Viscous limit of a compressible vapour core

Vapour in a heat pipe flows from the evaporator to the condenser because the pressure falls along the way. The pressure at the evaporator end is finite, so the fall available to drive the flow is finite too. This guide derives the greatest heat flow that such a fall can carry through a circular core when friction sets the pressure gradient. At each "Predict" line, cover the text below it and write down your own answer before you read on.

1. Premises and conventions

The coordinate x runs along the core from the closed evaporator end, x = 0, to the closed condenser end, x = L. The core has radius r_v and cross-section A = π r_v². Subscript 0 on pressure and density means x = 0, and p_L means the pressure at x = L. Heat flow from evaporator to condenser counts as positive.

(a) The flow is steady, laminar and axisymmetric. The core is slender, so pressure is uniform over each cross-section, and the viscous force comes from the radial variation of the axial velocity.

(b) Inertia is left out of the axial force balance. Section 7 derives the ratio by which this premise can be checked.

(c) The vapour is a continuum, and its axial velocity vanishes at the wall.

(d) The vapour is an ideal gas at one temperature T. Its viscosity μ is constant. No saturation relation between pressure and temperature is imposed at the condenser.

(e) Heat is carried along the core by the vapour as latent heat. The latent heat per unit mass, h_fg, is constant. If q(x) is the heat flow through the section at x, the mass flow there is

ṁ(x) = q(x)/h_fg.

(f) Heat enters uniformly over an evaporator of length L_e, passes an adiabatic section of length L_a, and leaves uniformly over a condenser of length L_c. The total heat flow is Q, and L = L_e + L_a + L_c.

2. From force balance to mass flow

Predict: if the pressure gradient stays the same and the core radius doubles, by what factor does the mean velocity grow?

Take a coaxial cylinder of vapour with radius r < r_v and length dx. Write G = −dp/dx, which is positive when pressure falls along x. The pressure difference pushes the cylinder forward with force π r² G dx. The shear stress on its side is μ dw/dr, where w(r) is the axial velocity, and it acts on the area 2π r dx. With inertia left out, the two forces sum to zero:

π r² G dx + 2π r μ (dw/dr) dx = 0,

so that

dw/dr = −G r/(2μ).

Integrate from r to the wall, where w = 0:

w(r) = G (r_v² − r²)/(4μ).

The mean velocity u is the integral of w over the cross-section divided by A:

u = (1/(π r_v²)) ∫₀^{r_v} w(r) 2π r dr
  = (G/(2μ r_v²)) ∫₀^{r_v} (r_v² r − r³) dr
  = (G/(2μ r_v²)) (r_v⁴/4)
  = G r_v²/(8μ).

The answer to the prediction is a factor of 4, since u varies as r_v² at fixed G.

Pressure and temperature are uniform over a cross-section, hence density ρ is as well. The mass flow is therefore ṁ = ρ A u, or

ṁ(x) = −(ρ A r_v²/(8μ)) dp/dx.     (1)

This is a local relation. Both ρ and ṁ may change with x.

3. Letting the density follow the pressure

Predict: the mass flow is the same at every point of the adiabatic section. Does the pressure gradient stay the same there, or does it steepen towards the condenser?

For an ideal gas with molecular mass M,

ρ = M p/(k_B T).

At constant T the ratio ρ/p is the same everywhere, so

ρ = ρ₀ p/p₀.

Insert this in (1):

ṁ(x) = −(A r_v² ρ₀/(8μ p₀)) p dp/dx.     (2)

In the adiabatic section ṁ is constant, so the product p dp/dx is constant. As p falls, the magnitude of dp/dx must rise. The gradient steepens: thinner vapour must move faster to carry the same mass, and faster motion costs more friction.

Equation (2) becomes simpler when the pressure is squared. Since d(p²)/dx = 2p dp/dx,

d(p²)/dx = −(16 μ p₀/(A r_v² ρ₀)) ṁ(x).     (3)

The 16 is the 8 of the laminar velocity profile times the 2 from differentiating p².

4. Adding up the heat flow along the core

Predict: the heat flow grows from zero in the evaporator and shrinks to zero in the condenser. What fraction of each of these two lengths should count in the total friction?

Replace ṁ by q/h_fg in (3) and integrate from 0 to L:

p₀² − p_L² = (16 μ p₀/(A r_v² ρ₀ h_fg)) ∫₀^L q(x) dx.     (4)

By premise (f), the heat flow is

q = Q x/L_e in the evaporator,
q = Q in the adiabatic section,
q = Q (L − x)/L_c in the condenser.

The three parts of the integral are areas under straight lines:

evaporator: Q L_e/2,
adiabatic section: Q L_a,
condenser: Q L_c/2.

Define the effective length by

L_eff = L_e/2 + L_a + L_c/2.

Then ∫₀^L q dx = Q L_eff. The fraction is one half for each end section, because the mean heat flow in each is Q/2.

5. The heat flow at a finite condenser pressure

Put the integral into (4) and solve for Q:

Q = (A r_v² h_fg ρ₀/(16 μ p₀ L_eff)) (p₀² − p_L²).

Taking p₀² out of the bracket gives

Q = (A r_v² h_fg ρ₀ p₀/(16 μ L_eff)) [1 − (p_L/p₀)²].     (5)

Predict: keep p₀, T and the geometry fixed, and lower p_L. Does Q grow without limit?

Differentiate (5) with respect to p_L:

dQ/dp_L = −(A r_v² h_fg ρ₀/(8 μ p₀ L_eff)) p_L.

This is negative for every p_L > 0, so lowering the condenser pressure raises the heat flow. The slope tends to zero as p_L tends to zero, and the bracket in (5) tends to 1. The heat flow approaches a finite value.

6. The viscous limit

Let p_L → 0 in (5):

Q_v = A r_v² h_fg ρ₀ p₀/(16 μ L_eff).     (6)

For every positive p_L the bracket in (5) is less than 1, so Q < Q_v. Within the premises, Q_v is the least upper bound on the heat flow at given evaporator-end conditions.

The limit is taken in the formula, and the vapour does not reach it as a continuum. For hard-sphere molecules with collision cross-section σ, the mean free path is k_B T/(√2 σ p), which grows without bound as p → 0 at fixed T. Premise (c) therefore restricts (5) to positive p_L, and (6) bounds all the heat flows that (5) gives there.

Predict: suppose the density had been held at ρ₀ along the whole core, and the full pressure p₀ had been spent on friction. Would the estimate be larger or smaller than Q_v?

With constant density, (1) integrates to

p₀ − p_L = 8 μ Q L_eff/(A r_v² ρ₀ h_fg).

Setting p_L = 0 gives

Q = A r_v² h_fg ρ₀ p₀/(8 μ L_eff) = 2 Q_v.

The constant-density estimate is too large by a factor of 2. In the integral of ρ dp from 0 to p₀, the ideal gas contributes ρ₀ p₀/2, whereas the constant density contributes ρ₀ p₀.

How far does the constant-density estimate depart from the ideal-gas result as the condenser pressure is lowered? The plot shows both heat flows, divided by Q_v, against p_L/p₀, with the evaporator-end conditions, μ, h_fg and the geometry held fixed. The curves merge when p_L is close to p₀, but towards p_L = 0 the ideal-gas curve levels off at Q_v while the constant-density line climbs on to 2Q_v.

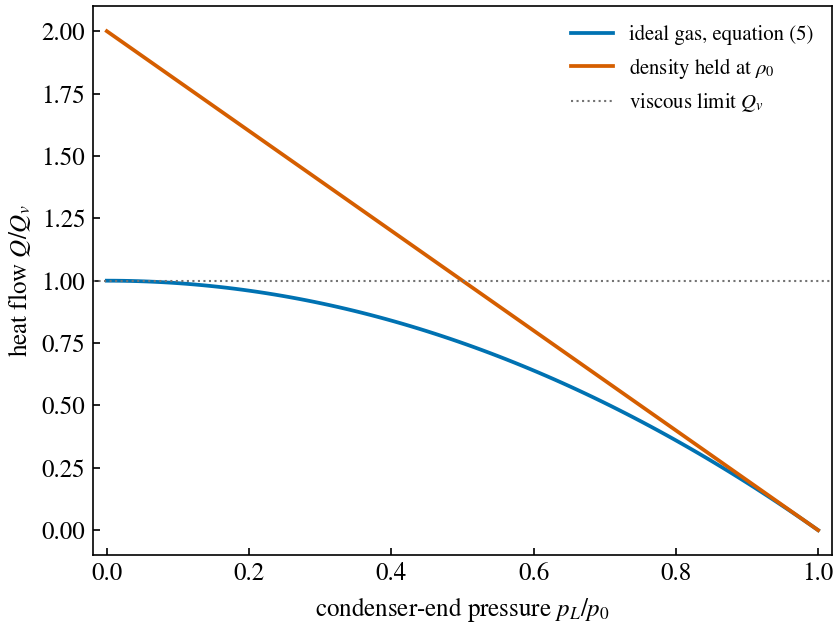

The ideal-gas law also shows how the limit depends on the evaporator pressure. With ρ₀ = M p₀/(k_B T),

Q_v = A r_v² h_fg M p₀²/(16 μ k_B T L_eff).

At fixed T, μ, h_fg and geometry, halving p₀ divides the limit by 4. Since A = π r_v², halving the radius divides it by 16.

7. The speed in the limit and the neglected inertia

Predict: the density tends to zero at the condenser end. Must the vapour speed there become infinite?

Let ṁ₀ = Q_v/h_fg be the mass flow in the adiabatic section, and let s = L − x be the distance from the condenser end. In the condenser, ṁ = ṁ₀ s/L_c. Integrate (3) from x to L with p_L → 0:

p² = (16 μ p₀ ṁ₀/(A r_v² ρ₀)) s²/(2L_c).

By (6), ṁ₀ = A r_v² ρ₀ p₀/(16 μ L_eff), so

p² = p₀² s²/(2 L_c L_eff),
p = p₀ s/√(2 L_c L_eff).

Pressure and mass flow both fall in proportion to s. Their ratio, and hence the mean speed, stays constant throughout the condenser:

u_c = ṁ/(ρA) = (ṁ₀/(ρ₀ A)) √(2 L_eff/L_c).     (7)

The speed stays finite because the mass flow vanishes along with the density. Upstream, the speed rises towards u_c: in the evaporator ṁ rises while ρ falls, and in the adiabatic section ṁ is constant while ρ falls. Thus u ≤ u_c along the whole core.

This gives a check on premise (b). The parabolic profile is w = 2u(1 − r²/r_v²), and the average of w² over the cross-section is 4u²/3. The axial momentum flux per unit area is therefore

J = (4/3) ρ u² = (4/3) ṁ²/(ρ A²).

Vapour entering or leaving at the wall has no axial velocity and brings no axial momentum. The inertia term omitted from the force balance is then dJ/dx, to be compared with the frictional gradient G = 8μu/r_v². Differentiate J:

dJ/dx = (4/3) [ (2u/A) dṁ/dx − u² dρ/dx ].

Since ρ is proportional to p, −dρ/dx = ρG/p = ρ₀G/p₀. Divide by G:

(dJ/dx)/G = (4/3) [ (r_v²/(4μA)) dṁ/dx + u² ρ₀/p₀ ].     (8)

In the evaporator dṁ/dx = ṁ₀/L_e, and in the adiabatic section it is zero. With u ≤ u_c, the ratio in both sections is at most

ε = (4/3) [ r_v² ṁ₀/(4μ A L_e) + u_c² ρ₀/p₀ ].     (9)

In the condenser dṁ/dx = −ṁ₀/L_c. Squaring (7) and replacing one factor ṁ₀ by its value from (6) gives

u_c² ρ₀/p₀ = r_v² ṁ₀/(8μ A L_c).

The first term in the bracket of (8) is then −2u_c² ρ₀/p₀, and the whole ratio is −(4/3) u_c² ρ₀/p₀. Its magnitude is also below ε. One number therefore bounds the neglected inertia, evaluated on the friction-controlled solution, along the entire core.

8. Numerical illustration: a water-like vapour in a narrow core

Consider a model pipe at 280 K with a vapour core 1 mm in diameter, so r_v = 0.500 mm. The vapour is water-like, with molecular mass 18 amu. The remaining parameters are assumed:

evaporator-end pressure p₀ = 1000 Pa,
viscosity μ = 9 × 10⁻⁶ Pa s,
latent heat h_fg = 2.5 × 10⁶ J/kg,
evaporator length L_e = 40 mm,
adiabatic length L_a = 60 mm,
condenser length L_c = 40 mm.

Predict: is the limit for this core above or below one watt?

First find the quantities that enter (6):

A = π r_v² = 0.785 mm²,
L_eff = L_e/2 + L_a + L_c/2 = 100 mm,
ρ₀ = M p₀/(k_B T) = 7.73 g/m³.

Equation (6) then gives

Q_v = A r_v² h_fg ρ₀ p₀/(16 μ L_eff) = 0.264 W.

The limit lies below one watt. At p_L = p₀/10, equation (5) gives Q = 0.261 W, which is 99 percent of the limit.

In the limiting solution the pressure at the condenser entrance, s = L_c, is p₀ √(L_c/(2L_eff)) = 447 Pa. Equation (7) gives a condenser speed u_c = 38.8 m/s, and (9) gives ε = 0.0466. The omitted inertia term is thus less than one tenth of the frictional gradient everywhere in this model core, and the viscous limit for the assumed parameters is Q_v = 0.264 W.